# How the pH of pure water responds to a trace of acid

**Question.** Pure water has picked up 10 nmol/L of HCl. Predict the sign and size of the change in pH, first by reasoning and then by calculation, when (1) the acid is doubled, (2) the sample is diluted tenfold, (3) NaOH is added, (4) the ion product of water is raised tenfold, (5) the same contamination enters water that is already acidic, and (6) a weak acid and its salt are added. How low can the buffer capacity be?

## The starting point

**Lecturer:** We take an ideal dilute solution at equilibrium, which exchanges nothing with gas or walls. HCl and NaOH dissociate completely, and adding them leaves the volume unchanged. Write $h=[\mathrm{H^+}]$ and $w=[\mathrm{OH^-}]$, with the ion product $hw=K_w$. With $c^\circ$ = 1 mol/L, define $\mathrm{pH}=-\log_{10}(h/c^\circ)$ and $\mathrm{p}K_w=-\log_{10}[K_w/(c^\circ)^2]$. We assume $\mathrm{p}K_w$ = 14, so all our numbers belong to this model water. Neutrality means $h=w=s$, where $s=\sqrt{K_w}$ = 100 nmol/L, and the neutral pH is $\mathrm{p}K_w/2$.

**Student:** I object already. If the acid dissociates completely and I set $h$ equal to its concentration, I get a pH of 8.0. How can an acid make water basic?

**Lecturer:** Your value of $h$ would require 1000 nmol/L of hydroxide, with too few cations to balance it. Impose electroneutrality, $h+[\mathrm{Na^+}]=w+[\mathrm{Cl^-}]$, and define the net strong-acid excess $C=[\mathrm{Cl^-}]-[\mathrm{Na^+}]$. Then

$$h-\frac{K_w}{h}=C. \tag{1}$$

Put $h=se^{u}$, so that $w=se^{-u}$. Equation (1) becomes $2s\sinh u=C$, which has one solution for each $C$, and therefore

$$\mathrm{pH}=\frac{\mathrm{p}K_w}{2}-\frac{1}{\ln 10}\,\operatorname{asinh}\frac{C}{2\sqrt{K_w}}. \tag{2}$$

Call $\delta=u/\ln 10$ the offset below neutrality. Our sample has $C/2s$ = 0.0500, which gives $\delta$ = 0.0217 and a pH of 6.9783, on the acid side.

**Student:** That makes $h$ = 105.12 nmol/L, a rise of 5.12 nmol/L. Where are the rest of the protons I added?

**Lecturer:** They combined with hydroxide, which fell by 4.88 nmol/L. Differentiating (1) gives $dh/dC=h/(h+w)$, so at neutrality half of a small dose stays free and half removes hydroxide.

## The slope that predicts the response

**Student:** Equation (2) gives me numbers. How do I predict a response before evaluating it?

**Lecturer:** Use the buffer capacity, the strong base needed per unit rise of pH: $\beta=-dC/d\,\mathrm{pH}$ at fixed $K_w$. Since $dh/d\,\mathrm{pH}=-h\ln 10$, equation (1) gives

$$\beta=\ln 10\left(h+\frac{K_w}{h}\right)=\ln 10\,\sqrt{C^2+4K_w}. \tag{3}$$

The second form follows from $(h+w)^2=(h-w)^2+4hw$. It is smallest at $C=0$, so the minimum lies at neutrality:

$$\beta_{\min}=2\ln 10\,\sqrt{K_w}. \tag{4}$$

In the model $\beta_{\min}$ = 460.5 nmol/L, and our sample has $\beta$ = 461.1 nmol/L. A finite change from $C_1$ to $C_2$ moves the pH by

$$\Delta\mathrm{pH}=-\int_{C_1}^{C_2}\frac{dC}{\beta(C)}. \tag{5}$$

Because $\beta$ is positive, the pH moves opposite to $C$. The size of the move lies between $|\Delta C|$ divided by the largest $\beta$ on the path and $|\Delta C|$ divided by the smallest.

## Change 1: double the acid

**Student:** The sign is negative. But pH is a logarithm, so shouldn't doubling lower it by $\log_{10}2$ = 0.301?

**Lecturer:** That would need $h$ to double, whereas you doubled $h-w$. For $C>0$, equation (3) gives the response to a relative change:

$$\frac{d\,\mathrm{pH}}{d\log_{10}C}=-\frac{C}{\sqrt{C^2+4K_w}}=-\tanh u. \tag{6}$$

Your rule is the limit $C\gg 2s$, where $\tanh u$ tends to 1. Our sample has $\tanh u$ = 0.0499, so reason with (5) instead. Along the path $\beta$ grows from 461.1 to 462.8 nmol/L, and the fall must lie between 0.02161 and 0.02169.

**Student:** Equation (2) gives $\Delta\mathrm{pH}$ = −0.02165, inside those bounds. The second dose moves the pH almost as far as the first, so here the pH is nearly linear in $C$.

Compared with my logarithmic rule, $\mathrm{pH}=-\log_{10}(C/c^\circ)$, and the linear estimate, $\mathrm{pH}\approx\mathrm{p}K_w/2-C/\beta_{\min}$, equation (2) follows the estimate at small $C$ and approaches the rule only beyond $2s$ = 200 nmol/L. The plot shows all three at $\mathrm{p}K_w$ = 14, with $C$ on a logarithmic axis, which makes the linear estimate look bent. Our sample, at 10 nmol/L, lies well inside the linear regime, where my rule would wrongly make the water basic.

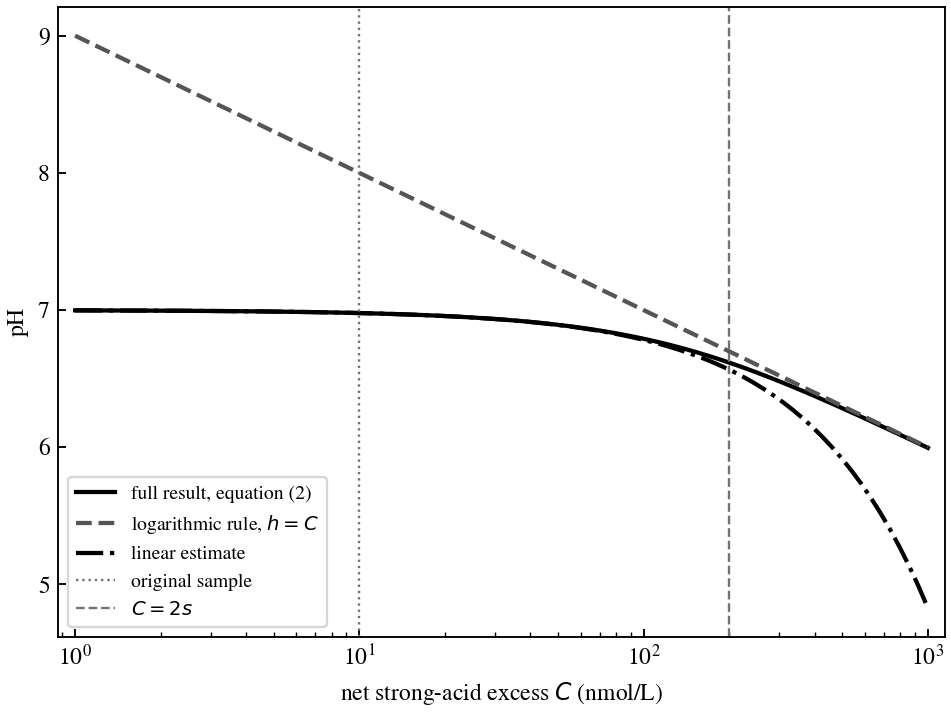

## Change 2: dilute tenfold

**Student:** Now I mix one volume of the original sample with nine of pure water. Why doesn't $h$ drop tenfold and the pH rise by one unit?

**Lecturer:** The added water brings its own ions, and the mixture must again satisfy $hw=K_w$. Chloride takes part in no reaction, so the quantity divided by ten is $C$. It stays positive, so the pH rises but stays below neutral, and the rise is less than the whole offset of 0.0217. Since $\operatorname{asinh}x\approx x$ for small $x$, expect nine tenths of the offset to disappear, a rise of 0.01954.

**Student:** Equation (2) gives +0.01953. By (3), $\beta$ falls to 460.5 nmol/L, so making the water cleaner has made it slightly more sensitive to the next dose.

## Change 3: add base

**Lecturer:** Return to the original sample and add 20 nmol/L of NaOH, twice the amount of acid.

**Student:** The pH goes up. And with more solute present, shouldn't the buffer capacity go up too?

**Lecturer:** Sodium and chloride enter (1) through their difference, and this dose turns $C$ into $-C$. The offset is odd in $C$, so the pH lands at its mirror image about neutrality and rises by twice the offset. The capacity (3) is even in $C$, so it passes through its minimum and returns to its starting value.

**Student:** The calculation gives a pH of 7.0217, a change of +0.0434, and $\beta$ = 461.1 nmol/L again. Halfway through the addition, though, the sample has both the pH and the buffer capacity of pure water while holding 10 nmol/L of NaCl.

**Lecturer:** Yes, and it follows that a neutral pH does not establish purity. Equal amounts of strong acid and strong base cancel in (2).

## Change 4: raise the ion product

**Lecturer:** Suppose a change of temperature takes the model to an assumed $\mathrm{p}K_w$ = 13, with $C$ held at its original value.

**Student:** More water dissociates, so $h$ rises and the pH falls. Won't that look just like more contamination?

**Lecturer:** Separate the two terms of (2). The neutral point falls by 1/2. Meanwhile $s$ grows by $\sqrt{10}$, which raises $\beta_{\min}$ by that factor and shrinks the offset by about the same factor. The two effects on the pH have opposite signs.

**Student:** Then how do you know which wins?

**Lecturer:** Differentiate $\sinh u=C/2s$ at fixed $C$, with $s=c^\circ 10^{-\mathrm{p}K_w/2}$. This gives $\partial u/\partial\,\mathrm{p}K_w=\tfrac12\ln 10\,\tanh u$, and hence

$$\left(\frac{\partial\,\mathrm{pH}}{\partial\,\mathrm{p}K_w}\right)_C=\frac{1-\tanh u}{2}. \tag{7}$$

For an acidic sample this lies between 0 and 1/2, so the pH falls, by less than half a unit. With the original offset $\delta$, the estimate is $-\tfrac12+\delta\,(1-1/\sqrt{10})$ = -0.4852.

**Student:** Equation (2) gives -0.4852, with a new pH of 6.4931 and an offset of 0.00687. The ratio $h/w=e^{2u}$ drops from 1.105 to 1.032. So the pH is lower, yet the sample is closer to neutral.

**Lecturer:** And your worry about mistaking it for contamination is justified. If you inserted that pH into (1) with the old $K_w$, you would infer $C$ = 290 nmol/L, although the acid content is unchanged. Inferring $C$ from a pH requires the ion product at the conditions of the sample.

## Change 5: start from acidic water

**Student:** The original contamination moved the pH by 0.0217. Why should I call water fragile for so small a shift?

**Lecturer:** Fragility here means shift per amount added, which is $1/\beta$. Put the same 10 nmol/L into water that already holds $C_b$ = 10000 nmol/L of HCl. By (3) its capacity exceeds the minimum by the factor $\sqrt{1+(C_b/2s)^2}$ = 50.0. The pH should still fall, but by about that factor less.

**Student:** There is no weak acid in that solution. What does the buffering?

**Lecturer:** A change in pH measures the relative change in $h$, and the same dose is a smaller fraction of a larger $h$. In a basic solution the large $w$ plays that role. Equation (3) adds the two contributions, and with their product fixed the sum is least when they are equal.

**Student:** From (2), the dose now shifts the pH by −4.34 × 10⁻⁴, which is smaller by a factor of 50.0. If I double the whole background instead, I get −0.301, so my logarithmic rule is recovered where (6) says it should be.

**Lecturer:** The two sensitivities thus run in opposite directions. Approaching neutrality from the acid side, the response to a relative change in $C$ vanishes, while the response to a small fixed dose reaches its maximum. You can also invert (2): keeping the pH within $\varepsilon$ of neutrality requires

$$|C|\le 2\sqrt{K_w}\,\sinh(\varepsilon\ln 10). \tag{8}$$

For $\varepsilon$ = 0.01 the allowance is 4.61 nmol/L, which our sample exceeds.

## Change 6: add a weak acid and its salt

**Student:** You proved the minimum for strong acids and bases. Could a weak acid push the capacity below it?

**Lecturer:** Add a monoprotic acid HA and its fully dissociated salt NaA, each at concentration $B/2$. With $K_a=h[\mathrm{A^-}]/[\mathrm{HA}]$, mass balance gives $[\mathrm{A^-}]=BK_a/(K_a+h)$. Let $C$ still count the HCl and NaOH, and write the sodium from the salt separately. Electroneutrality becomes

$$C=h-\frac{K_w}{h}+\frac{B}{2}-\frac{BK_a}{K_a+h}, \tag{9}$$

and the same differentiation as before gives

$$\beta=\ln 10\left[h+\frac{K_w}{h}+\frac{BK_ah}{(K_a+h)^2}\right]. \tag{10}$$

The new term is positive. The constant sodium term drops out, so the proportion of acid to salt does not alter this form, and each further monoprotic acid adds another positive term. For all such mixtures (4) remains a lower bound, and (5) gives $|\Delta\mathrm{pH}|\le|\Delta C|/\beta_{\min}$ for a dose of strong acid or base of any size.

**Student:** Then take $B$ = 1000 nmol/L and an assumed $\mathrm{p}K_a=-\log_{10}(K_a/c^\circ)$ = 7, so that $K_a=s$. I am adding an acid to the original sample. Shouldn't its pH fall?

**Lecturer:** You are adding the conjugate base too, and with $K_a=s$ the pair alone satisfies (9) at $h=s$. It leaves the neutral point in place and multiplies the capacity there by $1+B/8s$ = 2.25. The offset caused by the HCl should shrink by about that factor, so the pH rises, by an estimated 0.0121.

**Student:** With $h=se^u$, equation (9) becomes

$$C=2s\sinh u+\frac{B}{2}\tanh\frac{u}{2}.$$

Its numerical root gives an offset of 0.00965, so the pH changes by +0.0121. The anion has taken up some of the protons from the HCl.

## The responses together

**Lecturer:** Each change in the table is measured from the original sample, with pH 6.9783 and $\beta$ = 461.1 nmol/L, except the fifth, which is measured from the acidic background before the dose.

| Change | Final pH | $\Delta\mathrm{pH}$ | Final $\beta$ (nmol/L) |
|---|---|---|---|
| 1. Acid doubled | 6.9566 | −0.0217 | 462.8 |
| 2. Tenfold dilution | 6.9978 | +0.0195 | 460.5 |
| 3. NaOH added | 7.0217 | +0.0434 | 461.1 |
| 4. Ion product raised tenfold | 6.4931 | −0.485 | 1456.5 |
| 5. Dose into acidic water | 4.9995 | −4.34 × 10⁻⁴ | 23053.5 |
| 6. Weak acid and salt added | 6.9903 | +0.0121 | 1036.2 |

**Student:** So the first three changes keep $|C|$ well below $2s$, and each follows $\Delta\mathrm{pH}\approx-\Delta C/\beta_{\min}$ to within one percent. The last three raise the capacity, and each of them weakens the response to the next small dose of acid.